One electron sits on a ring of length $L$. Its charge is smeared out in a lopsided model density: a sharp start, then a long tail towards larger $x$. The width $\sigma$ is the standard deviation. The electron's polarisation is $-ex_0/L$, where $x_0$ is its true mean position and whole multiples of $e$ do not count. Two methods try to recover it.

- **Mean:** cut the ring at 0, lay it out flat and average $x$ over the charge. Any charge that spills over the cut is counted a full length $L$ away from where it belongs.
- **Phase:** give each bit of charge an arrow at angle $2\pi x/L$, average the arrows and read off the direction. No cut is needed, but a lopsided density turns the average arrow slightly away from $x_0$.

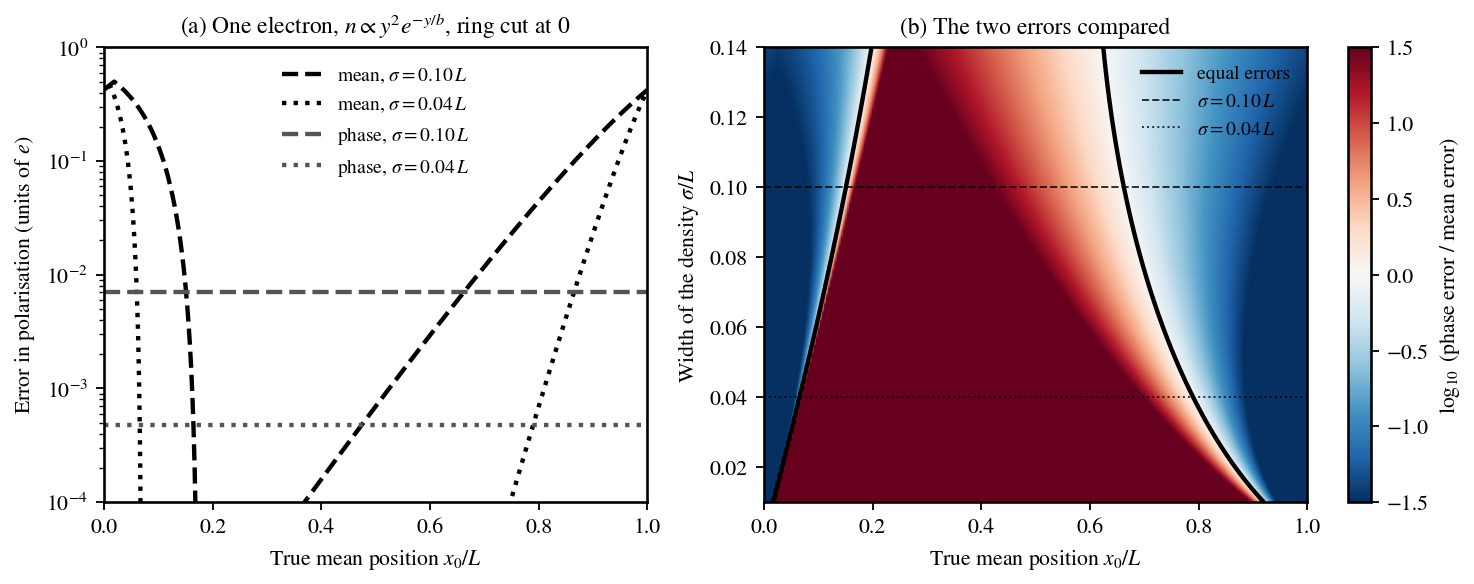

**Question.** The electron stays at $x_0=0.75\,L$ while its density narrows from $\sigma=0.10\,L$ to $\sigma=0.04\,L$, keeping its shape. Which method has the smaller error?

**A.** The phase at both widths, because its error is the same wherever the electron sits.

**B.** The mean at both widths, because the electron is a quarter of the ring away from the cut.

**C.** The phase for the wide density, the mean for the narrow one.

**D.** The mean for the wide density, the phase for the narrow one, because the phase method works best for a well-localised electron.

---

**Answer: C.**

In panel (a), go up from 0.75 on the horizontal axis and compare black with grey, first for the dashed pair, then for the dotted pair. The order reverses.

Both methods improve, but at very different rates. The phase error drops from about $7\times10^{-3}\,e$ to $5\times10^{-4}\,e$, a factor of 14. That is close to the $2.5^3\approx16$ expected if the error grows as the cube of the width, which is the leading behaviour for a density of fixed shape. The mean's error drops from about $2\times10^{-2}\,e$ to $1\times10^{-4}\,e$, a factor of 200. It measures the charge in the tail beyond the cut, and the tail dies away almost exponentially. The cut lies $0.25/0.10=2.5$ widths from the mean position at first, and $0.25/0.04\approx6$ widths afterwards.

Panel (b) shows where the lead changes hands: follow the vertical line at 0.75 until it meets the right-hand black curve. The height of that point is the width at which the two methods tie.

**Why the others fail**

**A.** The grey lines are indeed flat, but flat does not mean lowest. For the narrow density, the black dotted curve at 0.75 runs below its grey partner.

**B.** Distance from the cut does not settle the matter; the direction of the tail counts too. At $x_0=0.25\,L$ the electron is just as far from the cut, and there the mean wins easily even at $\sigma=0.10\,L$: its curve has left the bottom of panel (a). On that side the density turns its sharp edge to the nearby cut. At $0.75\,L$ it turns its tail.

**D.** Narrowing does help the phase method, as the drop between the two grey lines shows. It helps the mean far more here, so the change of winner goes the other way.

**Which to choose?** If you know roughly where the charge is, you can place the cut well clear of it, and the mean is then the more accurate. If the charge could be anywhere, the phase is safer: at $\sigma=0.10\,L$ its error never exceeds the grey dashed line, while the mean can be wrong by about half of $e$.